An electron with 0.5 Ry of kinetic energy meets a single attractive well, a model potential $-V_0(1-r^2/S^2)$ that ends at $S=1.2$ bohr. Follow only its s wave, from the centre outwards. Inside the well the wave bends faster than a free one. At the edge it must join a free wave of wave number $k=0.707$ bohr$^{-1}$, and all that the outside learns about the well is the ratio $u'/u$ at that point, where $u$ is $r$ times the radial wave.

**The prediction concerns a particle twice as heavy, arriving with the same wavelength** (and so with half the kinetic energy). What would the two panels look like?

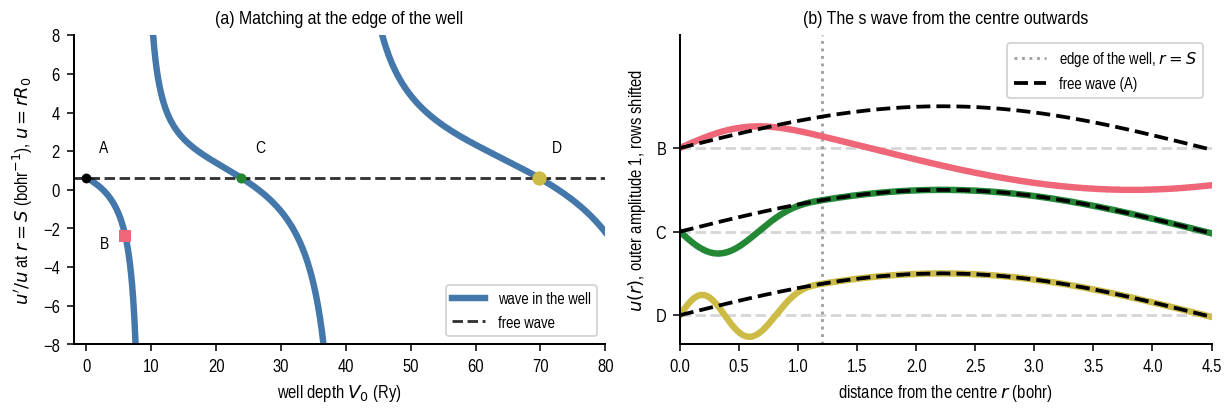

Begin with the green row in panel (b). Inside the well the wave swings below its baseline and comes back, yet from the dotted line outwards it lies on the dashed free wave. The well has added exactly half an oscillation, and apart from an overall sign the s wave leaves as if nothing had been there. Other partial waves would still scatter.

The mass enters through the radial equation. In bohr and Ry, with $\mu$ the mass in electron masses,

$$u''=-\left[k^2+\mu V_0\left(1-\frac{r^2}{S^2}\right)\right]u .$$

At fixed $k$, mass and depth appear only as the product $\mu V_0$. A particle with $\mu=2$ in a well of depth $V_0$ therefore has exactly the wave of an electron in a well of depth $2V_0$. The new figure can be read from the old one.

**Panel (a).** The dashed line stays where it is, because it depends only on $k$ and $S$. The blue curve is squeezed towards the left by a factor of two. The green and yellow points slide along the dashed line to half their present depths, and their rows in panel (b) do not change at all.

The squeeze also brings in a crossing that now lies beyond the right-hand edge. Each further match needs another half oscillation inside the well, where the local wave number grows roughly as $\sqrt{V_0}$. Matches should thus be almost evenly spaced in the square root of the depth. For the electron, C and D lie near 24 and 70 Ry, with square roots 4.90 and 8.37. Another step of 3.47 leads to 11.84, or 140 Ry. The semiclassical step for a deep well of this shape, $4/S=3.33$, gives 137 Ry instead. Halved for the heavy particle, the new crossing should appear at about 68 to 70 Ry.

That is almost where the yellow point sits today. A well of that depth, left untouched while the mass doubles, should remain nearly invisible to the s wave. Its wave would cross the baseline inside the well once more than the yellow curve does now.

**The salmon wave.** Keep its well at 6 Ry and the wave changes drastically. To find the new square, go to 12 Ry on the present depth axis and read the height of the blue curve. Plot that height at 6 Ry: the square has jumped from below the dashed line to well above it.

Call this height $\gamma$. The first crest outside the well then lies at

$$r_{\text{crest}}=S+\frac1k\arctan\frac{\gamma}{k},$$

which gives about 3.2 bohr, and a small error in reading $\gamma$ hardly moves it. The free wave has its crest about 1 bohr closer in.

The heavy particle's path through row B can now be sketched. With the sign chosen, as in the drawing, so that $u$ is positive at the edge, the wave starts downwards from the centre and turns inside the well. It crosses its baseline roughly $1/\gamma$ before the dotted line, passes the edge while still small and rising steeply, and reaches its crest late. The electron's wave in the same well has already turned over before the edge and leaves it falling.

Yet the heavy particle is scattered less. If an outer crest or trough lies a distance $d$ from the free crest, the s-wave scattering is $\sin^2 kd$ of its maximum. The electron's trough, 1.6 bohr away, gives 0.82; the heavy particle's crest gives about 0.4.

Doubling the mass thus has no single effect on how strongly a well scatters the s wave. What counts is where the old and the doubled depth lie on the blue curve. At 6 Ry the scattering roughly halves. At 24 Ry it appears from nothing, since the curve at 48 Ry is far above the dashed line. Near 70 Ry it stays small.